\section*{Negative-energy phase-space partition function of a dimer}

\subsection*{Statement}

Two atoms of masses $m_1$ and $m_2$ interact through a central potential $V(r)$. With the centre of mass separated off, their relative motion has the Hamiltonian
\begin{equation}
H=\frac{p^2}{2\mu}+V(r),\qquad \mu=\frac{m_1m_2}{m_1+m_2}.
\label{eq:H}
\end{equation}
The premises and conventions are the following.
\begin{enumerate}
\item $V$ is continuous for $r>0$, tends to zero as $r\to\infty$, and has a finite greatest lower bound $-D$ with $D>0$. The zero of energy is thus the dissociation limit. The local depth of the well is $U(r)=\max[-V(r),0]$.
\item The motion is classical, and a phase volume $h^3$ counts as one state. The symmetry number $\sigma$ is 1 for distinguishable atoms. It is 2 for identical atoms, for which $(\mathbf r,\mathbf p)$ and $(-\mathbf r,-\mathbf p)$ describe the same state. Electronic and nuclear-spin degeneracies are not included.
\item A state counts as bound when $H<0$. Orbits of positive energy are excluded, including those trapped behind a centrifugal barrier.
\end{enumerate}
With $\beta=1/k_BT$, the bound-state partition function is defined by
\begin{equation}
q_b=\frac{1}{\sigma h^3}\int_{H<0}e^{-\beta H}\,d^3r\,d^3p .
\label{eq:def}
\end{equation}
If energies are measured from the bottom of the well instead, the partition function of the same states is $e^{-\beta D}q_b$.

\textbf{Reduction to one integral.} Under these premises
\begin{equation}
q_b=\frac{4\pi}{\sigma}\left(\frac{2\pi\mu k_BT}{h^2}\right)^{3/2}
\int_{V<0}r^2\,e^{-\beta V(r)}\,P\!\left(\tfrac32,-\beta V(r)\right)dr ,
\label{eq:main}
\end{equation}
where $P$ is the regularised lower incomplete gamma function,
\begin{equation}
P\!\left(\tfrac32,x\right)=\frac{1}{\Gamma(3/2)}\int_0^x t^{1/2}e^{-t}\,dt
=\operatorname{erf}\sqrt{x}-2\sqrt{\frac{x}{\pi}}\;e^{-x},
\label{eq:P}
\end{equation}
and $\Gamma(3/2)=\sqrt{\pi}/2$.

\textbf{High-temperature limit.} The classical number of bound states is
\begin{equation}
N_b=\frac{16\pi^2}{3\sigma}\,\frac{(2\mu)^{3/2}}{h^3}\int_{V<0}r^2\,[-V(r)]^{3/2}\,dr .
\label{eq:count}
\end{equation}
At every temperature
\begin{equation}
N_b\le q_b\le N_b\,e^{\beta D}.
\label{eq:bounds}
\end{equation}
Hence $q_b$ and $N_b$ are finite or infinite together. When they are finite, $q_b$ decreases with rising temperature and tends to $N_b$ as $T\to\infty$.

\textbf{Convergence.} For an attractive power-law tail, $r^nV(r)\to-C$ with $C>0$ and $n>0$, both quantities are finite if $n>2$ and infinite if $n\le2$.

\subsection*{First derivation: momentum integral at fixed separation}

The integrand of \eqref{eq:def} is non-negative, so by Tonelli's theorem the momentum integral may be done first. At fixed $\mathbf r$ the condition $H<0$ reads $p^2<-2\mu V(r)$. No momentum satisfies it where $V\ge0$. Where $V<0$, the momenta that satisfy it fill a ball of radius
\begin{equation}
p_{\max}(r)=\sqrt{2\mu U(r)} .
\label{eq:pmax}
\end{equation}
The Boltzmann factor splits into a potential and a kinetic part, and the kinetic part is isotropic. Therefore
\begin{equation}
q_b=\frac{1}{\sigma h^3}\int_{V<0}e^{-\beta V}\,G\,d^3r,\qquad
G=4\pi\int_0^{p_{\max}}p^2e^{-\beta p^2/2\mu}\,dp .
\label{eq:split}
\end{equation}
Substitute $t=\beta p^2/2\mu$. Then $p^2\,dp=\tfrac12(2\mu k_BT)^{3/2}t^{1/2}\,dt$, and the upper limit becomes $\beta U$. By the definition \eqref{eq:P},
\begin{equation}
G=2\pi(2\mu k_BT)^{3/2}\int_0^{\beta U}t^{1/2}e^{-t}\,dt
=(2\pi\mu k_BT)^{3/2}\,P\!\left(\tfrac32,\beta U\right).
\label{eq:G}
\end{equation}
The error-function form in \eqref{eq:P} follows from one integration by parts and the substitution $t=u^2$ in the remaining integral.

The same momentum integral without an upper limit equals $(2\pi\mu k_BT)^{3/2}$. The factor $P(\tfrac32,\beta U)$ is therefore the probability that a pair at separation $r$, with a Maxwell distribution of relative momentum, has negative energy. Inserting \eqref{eq:G} in \eqref{eq:split} and integrating over the directions of $\mathbf r$, which replaces $d^3r$ by $4\pi r^2dr$, gives \eqref{eq:main}.

The number of bound states is the integral \eqref{eq:def} with the Boltzmann factor replaced by 1. The momentum integral is then the volume of the ball:
\begin{equation}
N_b=\frac{1}{\sigma h^3}\int_0^\infty 4\pi r^2\,\frac{4\pi}{3}\,[2\mu U(r)]^{3/2}\,dr ,
\label{eq:ball}
\end{equation}
which is \eqref{eq:count}. Throughout the domain of integration $-D\le H<0$, so that $1\le e^{-\beta H}\le e^{\beta D}$. Integrating this inequality over the domain gives \eqref{eq:bounds}. At each point of the domain $e^{-\beta H}$ decreases as $T$ rises, and so does a finite $q_b$. Since $e^{\beta D}\to1$ as $T\to\infty$, the two bounds close on $N_b$.

It remains to decide when $N_b$ is finite. The integrand $r^2U^{3/2}$ is at most $r^2D^{3/2}$, so any bounded range of $r$ contributes a finite amount. For a power-law tail the ratio of the integrand to $C^{3/2}r^{2-3n/2}$ tends to 1. By the limit comparison test, convergence is decided by the following integral, taken from any radius $R>0$:
\begin{equation}
\int_R^\infty r^{2-3n/2}\,dr=\frac{R^{\,3-3n/2}}{3n/2-3}\qquad(n>2).
\label{eq:tail}
\end{equation}
This integral diverges logarithmically for $n=2$ and as a power for $n<2$, which proves the criterion. By comparison, $N_b$ is also finite for any tail that falls off faster than some power $r^{-n}$ with $n>2$.

\subsection*{Second derivation: counting orbits by their actions}

This route counts vibrating and rotating orbits up to a given energy, forms the moments of the resulting density of states, and sums the moment series. Assume in addition that $V$ is twice continuously differentiable and that, for each angular momentum $L>0$, the effective potential $V(r)+L^2/2\mu r^2$ has finitely many stationary points.

\textbf{Actions.} In spherical coordinates the conserved quantities are the energy $E$, the magnitude $L$ of the angular momentum and its component $L_z=p_\phi$. The radial momentum obeys
\begin{equation}
p_r^2=2\mu[E-V(r)]-\frac{L^2}{r^2}.
\label{eq:pr}
\end{equation}
For $E<0$ and $L>0$ the right side is negative at small $r$, because $V$ is bounded below, and at large $r$, because $V\to0$. The radial motion is thus confined. Apart from a set of zero phase volume, which contains the circular orbits and the separatrices, the orbits lie on invariant tori. By the Liouville--Arnold theorem each family of tori has canonical action--angle variables, with actions $I_i=(2\pi)^{-1}\oint p_i\,dq_i$ and angles of period $2\pi$.

The azimuthal action is $I_\phi=L_z$. To find $I_\theta$, let $\chi$ be the angle in the plane of the orbit, so that $p_\theta\,d\theta+p_\phi\,d\phi=L\,d\chi$. While $\chi$ advances by $2\pi$, $\theta$ completes one cycle and $\phi$ changes by $2\pi$ in the sense of $L_z$. Hence $I_\theta=L-|L_z|$, and the change of variables from $(I_\theta,I_\phi)$ to $(L,L_z)$ has unit Jacobian. A canonical transformation preserves phase volume, and the three angles contribute $(2\pi)^3$. With $\hbar=h/2\pi$, the number of states in an element of action space is
\begin{equation}
dN=\frac{dI_r\,dL\,dL_z}{\sigma\hbar^3},\qquad -L\le L_z\le L .
\label{eq:measure}
\end{equation}

\textbf{States below a given energy.} The energy does not depend on $L_z$, so the integral over $L_z$ gives $2L$. At fixed $L$, each family of radial orbits sweeps an area in the $(r,p_r)$ plane equal to $2\pi$ times its range of $I_r$. The total range of $I_r$ with energy below $E$, summed over the families, is therefore the area of the region with energy below $E$ divided by $2\pi$:
\begin{equation}
\mathcal I(E,L)=\frac1\pi\int_0^\infty\left[2\mu(E-V)-\frac{L^2}{r^2}\right]_+^{1/2}dr .
\label{eq:action}
\end{equation}
Here $[y]_+=\max(y,0)$. The number of states below $E$ is
\begin{equation}
N(E)=\frac{1}{\sigma\hbar^3}\int_0^\infty 2L\,\mathcal I(E,L)\,dL .
\label{eq:NL}
\end{equation}
Exchange the integrals over $L$ and $r$. For $A=2\mu(E-V)>0$, the substitution $y=A-L^2/r^2$ gives
\begin{equation}
\int_0^{r\sqrt A}2L\left(A-\frac{L^2}{r^2}\right)^{1/2}dL
=r^2\int_0^A y^{1/2}\,dy=\frac23\,r^2A^{3/2}.
\label{eq:Lint}
\end{equation}
Consequently
\begin{equation}
N(E)=\frac{2(2\mu)^{3/2}}{3\pi\sigma\hbar^3}\int_0^\infty r^2\,[E-V]_+^{3/2}\,dr .
\label{eq:NE}
\end{equation}
As $E$ rises to zero, $N(E)$ tends by monotone convergence to \eqref{eq:count}, because $2/(3\pi\hbar^3)=16\pi^2/(3h^3)$. For $E<0$ the range of $r$ in \eqref{eq:NE} is bounded and the integrand is continuously differentiable in $E$. Differentiation under the integral gives the density of states,
\begin{equation}
\rho(E)=\frac{dN}{dE}=\frac{(2\mu)^{3/2}}{\pi\sigma\hbar^3}\int_0^\infty r^2\,[E-V]_+^{1/2}\,dr .
\label{eq:rho}
\end{equation}

\textbf{Moments of the binding energy.} In terms of $\rho$, the definition \eqref{eq:def} reads
\begin{equation}
q_b=\int_{-D}^0\rho(E)\,e^{-\beta E}\,dE=\sum_{j=0}^\infty\frac{\beta^j}{j!}\,K_j,\qquad
K_j=\int_{-D}^0(-E)^j\rho(E)\,dE .
\label{eq:moments}
\end{equation}
All terms are non-negative, which justifies integrating term by term. Insert \eqref{eq:rho} in $K_j$ and integrate over $E$ first. At a given $r$ the energy runs from $-U$ to 0, and $E=-Uw$ turns the integral into Euler's beta integral:
\begin{equation}
\int_{-U}^0(-E)^j(E+U)^{1/2}\,dE
=U^{j+3/2}\int_0^1w^j(1-w)^{1/2}\,dw
=\frac{j!\,\Gamma(3/2)}{\Gamma(j+5/2)}\,U^{j+3/2}.
\label{eq:euler}
\end{equation}
The constants combine as $(2\mu)^{3/2}\Gamma(3/2)/(\pi\hbar^3)=4\pi(2\pi\mu/h^2)^{3/2}$, so that
\begin{equation}
q_b=\frac{4\pi}{\sigma}\left(\frac{2\pi\mu}{h^2}\right)^{3/2}
\sum_{j=0}^\infty\frac{\beta^j\,W_j}{\Gamma(j+5/2)},\qquad
W_j=\int_0^\infty r^2\,U^{j+3/2}\,dr .
\label{eq:series}
\end{equation}

\textbf{Summation.} Taking the sum under the radial integral gives
\begin{equation}
q_b=\frac{4\pi}{\sigma}\left(\frac{2\pi\mu k_BT}{h^2}\right)^{3/2}\int_0^\infty r^2\,S(\beta U)\,dr,\qquad
S(x)=\sum_{j=0}^\infty\frac{x^{j+3/2}}{\Gamma(j+5/2)} .
\label{eq:S}
\end{equation}
Differentiation turns each term of $S$ into the preceding one, and the first term into $x^{1/2}/\Gamma(3/2)$. Thus
\begin{equation}
\frac{dS}{dx}=S+\frac{x^{1/2}}{\Gamma(3/2)},\qquad S(0)=0 .
\label{eq:ode}
\end{equation}
Multiplying by $e^{-x}$ and integrating from 0 to $x$ yields $S(x)=e^xP(\tfrac32,x)$. Since $S$ vanishes where $U=0$, and $U=-V$ elsewhere, \eqref{eq:S} is the result \eqref{eq:main}.

\textbf{Limit and convergence.} The term $j=0$ of \eqref{eq:moments} is $K_0=N_b$, and $0\le K_j\le D^jN_b$. The series therefore lies between $N_b$ and $N_be^{\beta D}$, which is \eqref{eq:bounds}. If $N_b$ is finite, the series converges for all $\beta$ and has positive coefficients, so $q_b$ falls to $N_b$ as $\beta\to0$. Finiteness rests on $W_0$, whose tail is the integral \eqref{eq:tail}.

The term $j=1$ gives the approach to the limit:
\begin{equation}
\frac{q_b}{N_b}=1+\beta\bar\varepsilon+O(\beta^2),\qquad
\bar\varepsilon=\frac{K_1}{K_0}=\frac25\,\frac{W_1}{W_0}.
\label{eq:first}
\end{equation}
Here $\bar\varepsilon$ is the binding energy averaged with equal weight over all bound states. The ratio $q_b/N_b$ is the average of $e^{-\beta E}$ with the same weight. Jensen's inequality for the convex exponential then sharpens the lower bound to
\begin{equation}
q_b\ge N_b\,e^{\beta\bar\varepsilon}.
\label{eq:jensen}
\end{equation}

\subsection*{What each route assumes}

Both routes use classical phase space with the measure $d^3r\,d^3p/\sigma h^3$, a single potential curve, the canonical weight, and the condition $H<0$ as the definition of a dimer. Both use the finite depth $D$ to obtain \eqref{eq:bounds}.

The first route uses the form of the kinetic energy: it is $p^2/2\mu$ at every position, so the bound momenta fill a ball. No property of the trajectories enters, and $V$ need not be differentiable. Central symmetry is first used in the integration over the directions of $\mathbf r$. Equations \eqref{eq:split} and \eqref{eq:G} therefore hold also for a potential that depends on direction.

The second route uses central symmetry from the start, since it needs $L$ and $L_z$ to be conserved. It also needs the smoothness of $V$ and the finite number of stationary points, so that tori fill the bound region up to a set of zero volume. Temperature enters after the states have been counted, so this route also supplies the microcanonical quantities \eqref{eq:NE} and \eqref{eq:rho}.

For a single well, the Bohr--Sommerfeld labels $v$, $J$, $M$ are defined by $I_r=\hbar(v+\tfrac12)$, $L=\hbar(J+\tfrac12)$ and $L_z=\hbar M$. They turn \eqref{eq:measure} into $dv\,dJ\,dM/\sigma$, and the weight $2L/\hbar$ into $2J+1$. In the second route the classical premise thus amounts to treating the vibrational and rotational quantum numbers as continuous, with $v$ and $J$ starting from $-\tfrac12$.

\subsection*{Example: a Morse model of H$_2$}

Consider H$_2$ in its electronic ground state, in a hydrogen plasma in thermal equilibrium at 10000 K. Each atom has the mass 1.008 amu, so $\mu$ is 0.504 amu and $\sigma=2$. Model the interaction by the Morse function
\begin{equation}
V(r)=D\left[e^{-2a(r-r_e)}-2e^{-a(r-r_e)}\right],
\label{eq:morse}
\end{equation}
with an assumed depth $D$ of 4.7 eV, an assumed equilibrium distance $r_e$ of 0.75 \AA{} and an assumed range parameter $a$ of 2.0 \AA$^{-1}$. All numbers below belong to this model. The tail is exponential, so $N_b$ and $q_b$ are finite.

The potential is negative for $r>r_0=r_e-(\ln2)/a$, and $r_0$ is 0.403 \AA. The variable $z=e^{-a(r-r_0)}$ maps this range onto $0<z<1$, with $U=4Dz(1-z)$ and $ar=ar_0-\ln z$. With $s=j+\tfrac32$,
\begin{equation}
W_j=\frac{(4D)^s}{a^3}\int_0^1(ar_0-\ln z)^2\,z^{s-1}(1-z)^s\,dz .
\label{eq:Wz}
\end{equation}
Each factor $\ln z$ is produced by differentiating the beta function $B(u,s+1)=\int_0^1z^{u-1}(1-z)^s\,dz$ with respect to $u$ at $u=s$. In terms of the digamma function $\psi$,
\begin{equation}
W_j=\frac{(4D)^s}{a^3}\,B(s,s+1)\left\{\left[ar_0+\psi(2s+1)-\psi(s)\right]^2+\psi'(s)-\psi'(2s+1)\right\}.
\label{eq:Wmorse}
\end{equation}
For $j=0$ the required values are $B(\tfrac32,\tfrac52)=\pi/16$, $\psi(4)-\psi(\tfrac32)=2\ln2-\tfrac16$ and $\psi'(\tfrac32)-\psi'(4)=\pi^2/3-95/36$. The state count \eqref{eq:count} becomes
\begin{equation}
N_b=\frac{1}{3\sigma}\left(\frac{\sqrt{2\mu D}}{\hbar a}\right)^{3}
\left[\left(ar_e+\ln2-\frac16\right)^2+\frac{\pi^2}{3}-\frac{95}{36}\right].
\label{eq:Nmorse}
\end{equation}
For the model this gives 3780 states, and \eqref{eq:first} gives a mean binding energy $\bar\varepsilon$ of 1.06 eV.

At 10000 K the reduced depth $\beta D$ is 5.45. The probability $P(\tfrac32,\beta U)$ that a pair has negative energy is 0.988 at $r=r_e$, and on the outer side of the well it falls to one half at 1.83 \AA. Numerical integration of \eqref{eq:main} gives for $q_b$ the value 3.159 × 10⁴. The series \eqref{eq:series} with the coefficients \eqref{eq:Wmorse}, summed through $j=30$, gives 3.159 × 10⁴. Referred to the bottom of the well, the partition function $e^{-\beta D}q_b$ is 135.

The table lists $q_b$ from \eqref{eq:main}, its ratio to the state count, and the lower bound on that ratio from \eqref{eq:jensen}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $\beta D$ & $q_b$ & $q_b/N_b$ & $e^{\beta\bar\varepsilon}$\\
\hline
5000 & 10.9 & 1.48 × 10⁶ & 392 & 11.8\\
10000 & 5.45 & 3.16 × 10⁴ & 8.35 & 3.43\\
20000 & 2.73 & 8530 & 2.26 & 1.85\\
100000 & 0.545 & 4310 & 1.14 & 1.13\\
\hline
\end{tabular}
\end{center}

The ratio decreases towards 1 as the temperature rises. At 10000 K the partition function of the model is 8.35 times its high-temperature limit.

The ratio $q_b/N_b$ runs between its two bounds, well clear of both at 5000 K, and has almost merged with the lower one at 100000 K. The figure shows it on logarithmic axes as a function of temperature, together with $e^{\beta\bar\varepsilon}$ and $e^{\beta D}$, for the Morse model with $D$ = 4.7 eV, $r_e$ = 0.75 \AA{} and $a$ = 2.0 \AA$^{-1}$. The lower bound is the closer one at high temperature because, by \eqref{eq:first}, it is exact to first order in $\beta$.

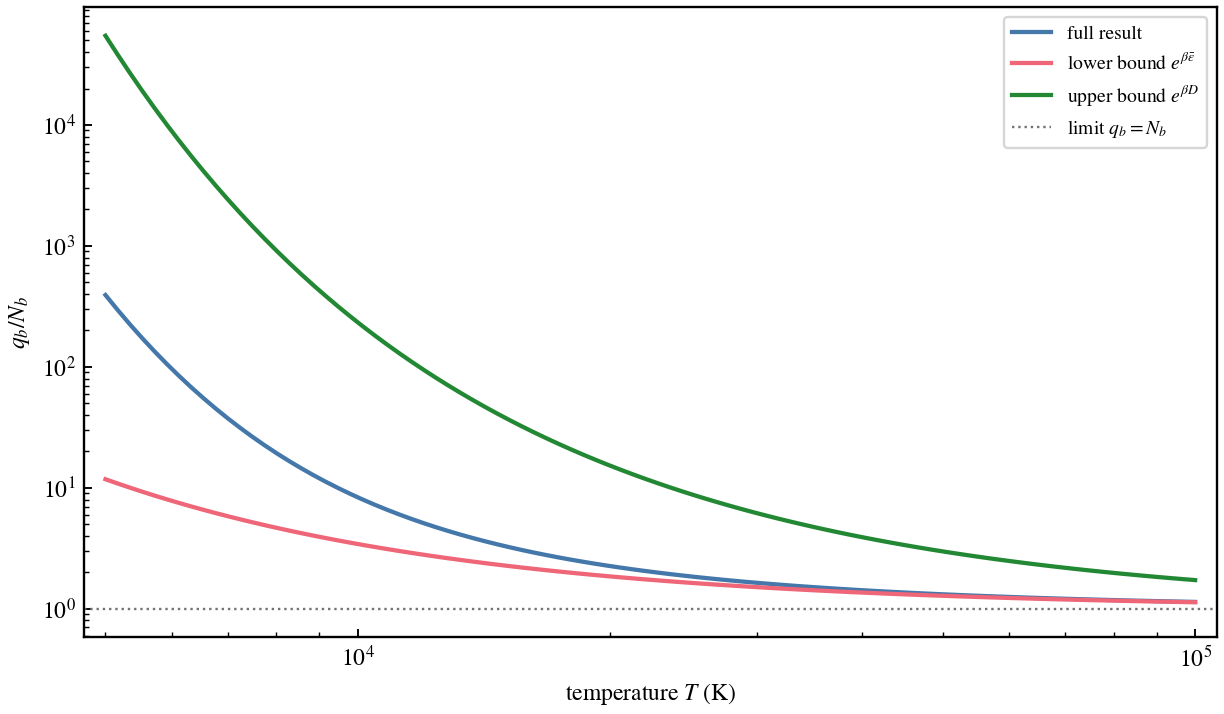

